Dear colleague,

A surface wave under your sapphire window needs an electron density above a threshold, and that threshold can be found from wavelengths and the currents of an uncalibrated probe. I derive the threshold, invert a set of readings for the two unknown parameters of the model, and carry the errors of the readings through to the answer.

## The readings and the model

The source runs at a frequency $f$ of 5.8 GHz, so the vacuum wavelength $\lambda_0=c/f$ is 51.69 mm. At six power settings we have the wavelength $\lambda$ of the field along the window and the current $I$ of a probe in the plasma beneath it. The readings are made up for this exercise and rounded as measured data would be, so whatever follows from them belongs to the model window that stands in for the sapphire.

| Setting $i$ | $I_i$ (mA) | $\lambda_i$ (mm) |
|---|---|---|
| 1 | 5.06 | 5.89 |
| 2 | 5.91 | 8.77 |
| 3 | 7.39 | 10.76 |
| 4 | 10.2 | 12.51 |
| 5 | 14.3 | 13.70 |
| 6 | 20.3 | 14.63 |

Each current has a relative standard error $\sigma_I$ of 2 %, and each wavelength a relative standard error $\sigma_\lambda$ of 0.5 %. These errors include the rounding, have zero mean and are independent of one another. I take the frequency as free of error.

The model has three premises.

1. The window fills the half-space $z>0$. It is lossless, non-magnetic and isotropic, with an unknown relative permittivity $\varepsilon_d>0$.
2. The plasma fills $z<0$, with a uniform electron density $n$ up to a sharp, plane interface without a sheath. The electrons are cold, collisionless and unmagnetised, and they respond linearly to the field. The ions are at rest.
3. The probe current is proportional to $n$, with an unknown constant that is the same at all six settings.

I use SI units and let all fields vary as $e^{i(kx-\omega t)}$, with $\omega=2\pi f$ and $k_0=\omega/c$. A wave is called propagating if $k$ is real, in which case $\lambda=2\pi/k$ with $k>0$. It is called bound if its fields decay on both sides of the interface.

## The threshold density

An electron of charge $-e$ and mass $m_e$ obeys $-i\omega m_e\mathbf v=-e\mathbf E$, so the current density is $ine^2\mathbf E/(m_e\omega)$. Adding it to the displacement current $-i\omega\varepsilon_0\mathbf E$ gives the plasma the relative permittivity

$$\varepsilon_p=1-\frac{n}{n_c},\qquad n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}. \tag{1}$$

At our frequency the critical density $n_c$ is 4.17 × 10¹¹ cm$^{-3}$.

Take first the polarisation with the magnetic field $H$ along $y$. In a uniform medium of permittivity $\varepsilon\ne0$, Ampère's law gives

$$E_x=\frac{1}{i\omega\varepsilon_0\varepsilon}\frac{\partial H}{\partial z},\qquad E_z=-\frac{kH}{\omega\varepsilon_0\varepsilon}. \tag{2}$$

Faraday's law, $\partial_zE_x-\partial_xE_z=i\omega\mu_0H$, then becomes $\partial_z^2H=(k^2-\varepsilon k_0^2)H$. Since $H$ is continuous at the interface, a bound wave has $H\propto e^{-\kappa_dz}$ in the window and $H\propto e^{\kappa_pz}$ in the plasma, with a common amplitude and positive decay constants given by

$$\kappa_d^2=k^2-\varepsilon_dk_0^2,\qquad \kappa_p^2=k^2-\varepsilon_pk_0^2.$$

Continuity of $E_x$ requires

$$\frac{\kappa_d}{\varepsilon_d}+\frac{\kappa_p}{\varepsilon_p}=0. \tag{3}$$

In the other polarisation $E_y$ and $\partial_zE_y$ are continuous. This requires $\kappa_d+\kappa_p=0$, which two positive numbers cannot satisfy, so (3) covers every bound wave of the model.

Equation (3) demands $\varepsilon_p<0$, and I write $p=-\varepsilon_p=n/n_c-1$ for the positive quantity. Moving one term of (3) to the other side and squaring gives

$$p^2(k^2-\varepsilon_dk_0^2)=\varepsilon_d^2(k^2+pk_0^2).$$

On collecting terms and dividing by the positive factor $p+\varepsilon_d$, this becomes $k^2(p-\varepsilon_d)=k_0^2\varepsilon_dp$, or

$$k^2=k_0^2\,\frac{\varepsilon_d\,p}{p-\varepsilon_d}=k_0^2\,\frac{\varepsilon_d\varepsilon_p}{\varepsilon_d+\varepsilon_p}. \tag{4}$$

A real $k$ therefore needs $p>\varepsilon_d$. The condition is also sufficient, because the decay constants then come out real and positive,

$$\kappa_d=\frac{k_0\varepsilon_d}{\sqrt{p-\varepsilon_d}},\qquad \kappa_p=\frac{k_0\,p}{\sqrt{p-\varepsilon_d}}, \tag{5}$$

and they satisfy (3). A bound propagating wave thus exists if and only if $\varepsilon_p<-\varepsilon_d$, that is,

$$\boxed{\,n>n_{\min}=n_c\,(1+\varepsilon_d)\,} \tag{6}$$

For $n_c<n<n_{\min}$, equation (4) gives $k^2<0$. For $n<n_c$ its last form gives $k^2>0$, but that solution was brought in by the squaring and does not satisfy (3) with positive decay constants.

## Two readings fix the two parameters

Define $y=(\lambda/\lambda_0)^2=k_0^2/k^2$. The reciprocal of (4) is

$$y=\frac1{\varepsilon_d}-\frac1p. \tag{7}$$

The wavelength therefore rises steadily with density, from zero at the threshold towards the limit $\lambda_0/\sqrt{\varepsilon_d}$. This gives a bound without any use of the probe: the longest wavelength, taken as read, requires $\varepsilon_d<1/y_6$, which is 12.5.

Write the third premise as $I=I_c\,n/n_c$, where $I_c$ is the current that the probe would draw at the critical density. Solving (7) for $p$ gives the relation between the two measured quantities,

$$I=I_cN,\qquad N=\frac{n}{n_c}=1+p=1+\frac{\varepsilon_d}{1-\varepsilon_dy}. \tag{8}$$

The unknowns are $\varepsilon_d$ and $I_c$. From them follow the threshold density (6) and the probe current at the threshold, $I_{\min}=I_c(1+\varepsilon_d)$.

The ratio of two currents does not contain $I_c$. Take the first and last settings, and put $\rho=I_6/I_1$, $\Delta=y_6-y_1$ and $u=1/p_6$. By (7), $1/p_1=u+\Delta$, so

$$\rho=\frac{1+1/u}{1+1/(u+\Delta)}=1+\frac{\Delta}{u\,(u+1+\Delta)}.$$

For $\Delta>0$ the right side falls steadily from infinity to 1 as $u$ runs over the positive numbers. Any $\rho>1$ therefore has one positive solution, and the inversion is unique:

$$u=\frac12\left[\sqrt{(1+\Delta)^2+\frac{4\Delta}{\rho-1}}-(1+\Delta)\right],\qquad \varepsilon_d=\frac{1}{u+y_6}. \tag{9}$$

The readings give $\rho=$ 4.012 and $\Delta=$ 0.06713, hence $u=$ 0.02049. The first estimates are then $\varepsilon_d=$ 9.94 and, from (8), $I_c=$ 0.408 mA.

## Using all six readings

Because the errors are relative, I work with the logarithmic residuals

$$r_i=\ln\frac{I_i}{I_cN_i},$$

where $N_i$ is (8) evaluated at the measured $y_i$. To weight them we need the response of $N$ to the permittivity and to the wavelength. Equation (7) gives $\partial p/\partial\varepsilon_d=p^2/\varepsilon_d^2$ and $\partial p/\partial y=p^2$, and with $y\propto\lambda^2$ we obtain

$$A=\frac{\partial\ln N}{\partial\ln\varepsilon_d}=\frac{p^2}{\varepsilon_d(1+p)},\qquad B=\frac{\partial\ln N}{\partial\ln\lambda}=\frac{2yp^2}{1+p}=2A-\frac{2p}{1+p}. \tag{10}$$

At the threshold $B$ vanishes and $A$ takes the value $A_0=\varepsilon_d/(1+\varepsilon_d)$. Both grow with density.

To first order, errors $\delta\ln I_i$ and $\delta\ln\lambda_i$ in the readings change the residual by

$$q_i=\delta\ln I_i-B_i\,\delta\ln\lambda_i. \tag{11}$$

The $q_i$ are independent and have variances $\sigma_I^2+B_i^2\sigma_\lambda^2$. I take the reciprocals of these variances as weights $w_i$, evaluate them at the first estimate (9), and hold them fixed. A bar will denote a weighted mean, as in $\bar A=\sum_iw_iA_i/W$ with $W=\sum_iw_i$.

Setting the derivatives of $\chi^2=\sum_iw_ir_i^2$ with respect to $\ln I_c$ and $\ln\varepsilon_d$ to zero gives

$$\sum_iw_ir_i=0,\qquad \sum_iw_iA_ir_i=0. \tag{12}$$

The first condition makes $I_c$ the weighted geometric mean of the ratios $I_i/N_i$. The second is then a single equation for $\varepsilon_d$. Its numerical solution gives $\varepsilon_d=$ 10.05 and $I_c=$ 0.397 mA, with $\chi^2=$ 2.7. The table shows the fit at each setting, with the density $n_i=n_cN_i$ inferred from the wavelength.

| $i$ | $n_i$ (cm$^{-3}$) | $A_i$ | $B_i$ | $w_i^{-1/2}$ (%) | $r_i$ (%) |
|---|---|---|---|---|---|
| 1 | 5.24 × 10¹² | 1.06 | 0.28 | 2.0 | 1.4 |
| 2 | 6.31 × 10¹² | 1.31 | 0.76 | 2.0 | -1.7 |
| 3 | 7.84 × 10¹² | 1.68 | 1.46 | 2.1 | -1.0 |
| 4 | 1.06 × 10¹³ | 2.33 | 2.75 | 2.4 | 1.0 |
| 5 | 1.47 × 10¹³ | 3.30 | 4.66 | 3.0 | 2.4 |
| 6 | 2.19 × 10¹³ | 5.02 | 8.09 | 4.3 | -2.7 |

By (6), the threshold density is 4.61 × 10¹² cm$^{-3}$, and the lowest setting lies 14 % above it. The fit also calibrates the probe: one milliampere corresponds to 1.05 × 10¹² cm$^{-3}$.

Equation (5) gives the depths that the wave samples. In the window, $1/\kappa_d$ grows from 1.0 mm at the first setting to 5.3 mm at the last. In the plasma, $1/\kappa_p$ is 0.87 mm at the first setting and 1.0 mm at the last. The density in (6) is thus the one in this layer next to the window, and it is the one to which the third premise ties the probe.

## How random errors carry through

Start from readings that obey (8) and add the errors (11). To first order the residuals at the shifted parameters are

$$r_i=q_i-\delta\ln I_c-A_i\,\delta\ln\varepsilon_d.$$

Changes of $w_i$ and $A_i$ multiply residuals that are already of first order, so they drop out of (12) at this order. The problem is then the weighted fit of a straight line to the points $(A_i,q_i)$, with slope $\delta\ln\varepsilon_d$ and intercept $\delta\ln I_c$. With $S=\sum_iw_i(A_i-\bar A)^2$, its solution is

$$\delta\ln\varepsilon_d=\frac1S\sum_iw_i(A_i-\bar A)\,q_i,\qquad \delta\ln I_c=\bar q-\bar A\,\delta\ln\varepsilon_d. \tag{13}$$

Both threshold quantities contain the factor $1+\varepsilon_d$, whose logarithm changes by $A_0\,\delta\ln\varepsilon_d$. Hence

$$\delta\ln n_{\min}=A_0\,\delta\ln\varepsilon_d,\qquad \delta\ln I_{\min}=\bar q-(\bar A-A_0)\,\delta\ln\varepsilon_d. \tag{14}$$

Now average over the errors, using $\langle q_iq_j\rangle=\delta_{ij}/w_i$ to leading order. The variance of $\bar q$ is $1/W$, and that of $\delta\ln\varepsilon_d$ is $1/S$. Their covariance is proportional to $\sum_iw_i(A_i-\bar A)$, which is zero. The variances of the four logarithms, which are the squared relative errors, are therefore

$$\sigma^2_{\ln\varepsilon_d}=\frac1S,\qquad \sigma^2_{\ln I_c}=\frac1W+\frac{\bar A^2}{S},$$

$$\sigma^2_{\ln n_{\min}}=\frac{A_0^2}{S},\qquad \sigma^2_{\ln I_{\min}}=\frac1W+\frac{(\bar A-A_0)^2}{S}. \tag{15}$$

Our readings have $W=$ 1.05 × 10⁴, $S=$ 1.04 × 10⁴, $\bar A=$ 1.90 and $A_0=$ 0.909, which give the following errors.

| Quantity | Value | Relative standard error (%) |
|---|---|---|
| $\varepsilon_d$ | 10.05 | 0.98 |
| $I_c$ | 0.397 mA | 2.1 |
| $n_{\min}$ | 4.61 × 10¹² cm$^{-3}$ | 0.89 |
| $I_{\min}$ | 4.39 mA | 1.4 |

By (13), the errors of $\ln I_c$ and $\ln\varepsilon_d$ have the covariance $-\bar A/S$, and their correlation coefficient is −0.89. A larger permittivity raises every $N_i$, and the fit compensates with a smaller $I_c$. The two errors partly cancel in the product $I_c(1+\varepsilon_d)$, so $I_{\min}$ has a smaller relative error than $I_c$. Treating them as independent would overstate that error as 2.3 %.

Putting (13) back into the residuals gives the value of $\chi^2$ that is left after the fit:

$$\chi^2=\sum_iw_iq_i^2-W\bar q^{\,2}-S\,(\delta\ln\varepsilon_d)^2. \tag{16}$$

The three terms have the means 6, 1 and 1, so the mean of $\chi^2$ is 4. Our value of 2.7 lies below this, and the scatter of the readings is accounted for by their stated errors.

Equation (15) also tells you where to measure. The error of $n_{\min}$ is set by $S$, the weighted spread of the $A_i$, and $A$ grows with density. If we kept the three lowest settings alone, with the same $w_i$ and $A_i$, the error of $n_{\min}$ would rise to 4.3 %, a factor of 4.8. That of $I_{\min}$ would rise to 2.3 %, the smaller factor of 1.7. The settings far above the threshold thus matter more for the threshold density than for the threshold current.

Which readings tell one permittivity from another? The figure shows the six readings with the fitted relation (8), for $\varepsilon_d=$ 10.05 at 5.8 GHz, and with the curves for a permittivity a twentieth larger and a twentieth smaller, all held to the same threshold current of 4.39 mA at $\lambda\to0$. The curves nearly coincide at the lowest settings and fan out at the highest, so it is the long wavelengths that pin down $\varepsilon_d$ and with it $n_{\min}$.

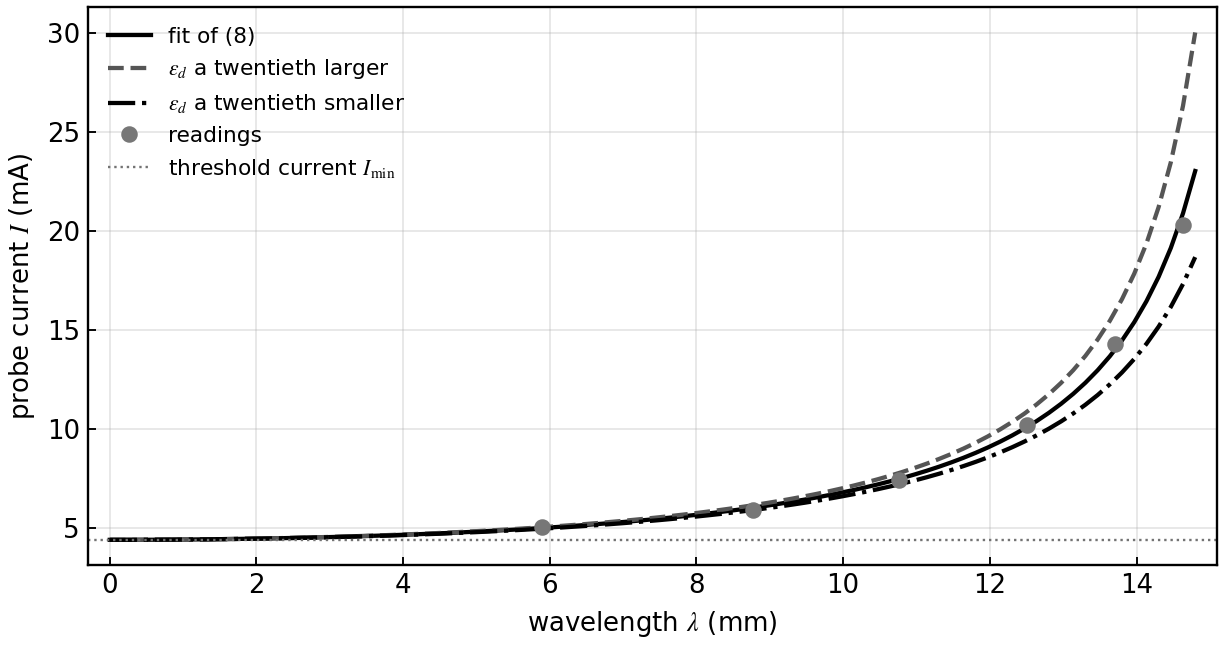

## Errors shared by all the readings

Equations (13), (14) and (16) hold for any small $q_i$, so they also cover faults common to the whole series. I take four, each with an assumed size.

- **Probe gain.** Every $\ln I_i$ is too large by $g$, assumed to be 5 %. Then $q_i=g$.
- **Length scale.** Every $\ln\lambda_i$ is too large by $\eta$, assumed to be 0.5 %. Then $q_i=-\eta B_i$.
- **Current offset.** Every current contains an extra $I_0$, assumed to be 0.1 mA. Then $q_i=I_0/I_i$.
- **Non-linear probe.** The probe follows $I=I_cN^{1+\gamma}$, with $\gamma$ assumed to be 0.02. Then $q_i=\gamma\ln N_i$.

The table gives the first-order shifts of the inferred values from those of a faultless series. Its last column is the $\chi^2$ that each fault would produce in otherwise error-free readings.

| Fault | Shift of $n_{\min}$ (%) | Shift of $I_{\min}$ (%) | $\chi^2$ |
|---|---|---|---|
| Probe gain | 0 | 5.00 | 0 |
| Length scale | -0.89 | 0.02 | 6 × 10⁻⁵ |
| Current offset | -0.39 | 1.83 | 0.04 |
| Non-linear probe | 0.71 | 5.14 | 0.03 |

A common gain is absorbed entirely in $I_c$, whatever its size, because the residuals contain the currents through $I_i/I_c$. This is why the threshold density needs no absolute calibration of the probe: its scale comes from the frequency through (1), and the factor $1+\varepsilon_d$ comes from wavelengths and ratios of currents.

For the length scale, inserting the last form of (10) into (13) gives

$$\delta\ln\varepsilon_d=-2\eta\left[1-\frac1S\sum_iw_i(A_i-\bar A)\frac{p_i}{1+p_i}\right]. \tag{17}$$

The bracket equals 0.983. A scale error as large as the random error of a single wavelength thus shifts $n_{\min}$ by about as much as the whole standard error of the fit. Repeating the series $M$ times multiplies $W$ and $S$ by $M$ and divides the random errors (15) by $\sqrt M$, but it leaves (17) unchanged. The same fault moves $I_{\min}$ by less than a tenth as much as it moves $n_{\min}$, in relative terms.

Every entry in the last column is below 1, while the random errors give a mean of 4. A satisfactory $\chi^2$ therefore does not exclude faults of these sizes. The length scale, the zero of the current and the linearity of the probe need checks of their own.

## What the compiled permittivity of sapphire fixes

The compiled static permittivity of corundum along its $c$ axis is 11.614 (Stokey 2021). To see how a value for one direction enters the threshold, replace the isotropic window of the first premise by a uniaxial one. Let its axis lie along $z$, with positive permittivities $\varepsilon_\parallel$ along the axis and $\varepsilon_\perp$ across it.

In (2), $E_x$ now contains $\varepsilon_\perp$ and $E_z$ contains $\varepsilon_\parallel$. Faraday's law gives $\kappa_d^2=\varepsilon_\perp(k^2/\varepsilon_\parallel-k_0^2)$, and the matching condition becomes $\kappa_d/\varepsilon_\perp=\kappa_p/p$. Squaring as before, we find

$$k^2\,(p^2-\varepsilon_\perp\varepsilon_\parallel)=k_0^2\,\varepsilon_\parallel\,p\,(p+\varepsilon_\perp).$$

The right side is positive, so a real $k$ needs

$$n>n_c\left(1+\sqrt{\varepsilon_\perp\varepsilon_\parallel}\right). \tag{18}$$

The compiled value supplies one of the two factors under the root and does not fix the threshold by itself. Putting it into (6) amounts to assuming that $\varepsilon_\perp=\varepsilon_\parallel$ and that the static value holds at 5.8 GHz. Those assumptions give 5.26 × 10¹² cm$^{-3}$, which is 14 % above the threshold of our model window.

For that isotropic model window, the six readings give $\varepsilon_d=$ 10.05 ± 0.10. A bound surface wave propagates under it at densities above 4.61 × 10¹² cm$^{-3}$, with a standard error of 0.89 %, and your probe would mark that threshold at 4.39 ± 0.06 mA.

Yours,

Your colleague in theory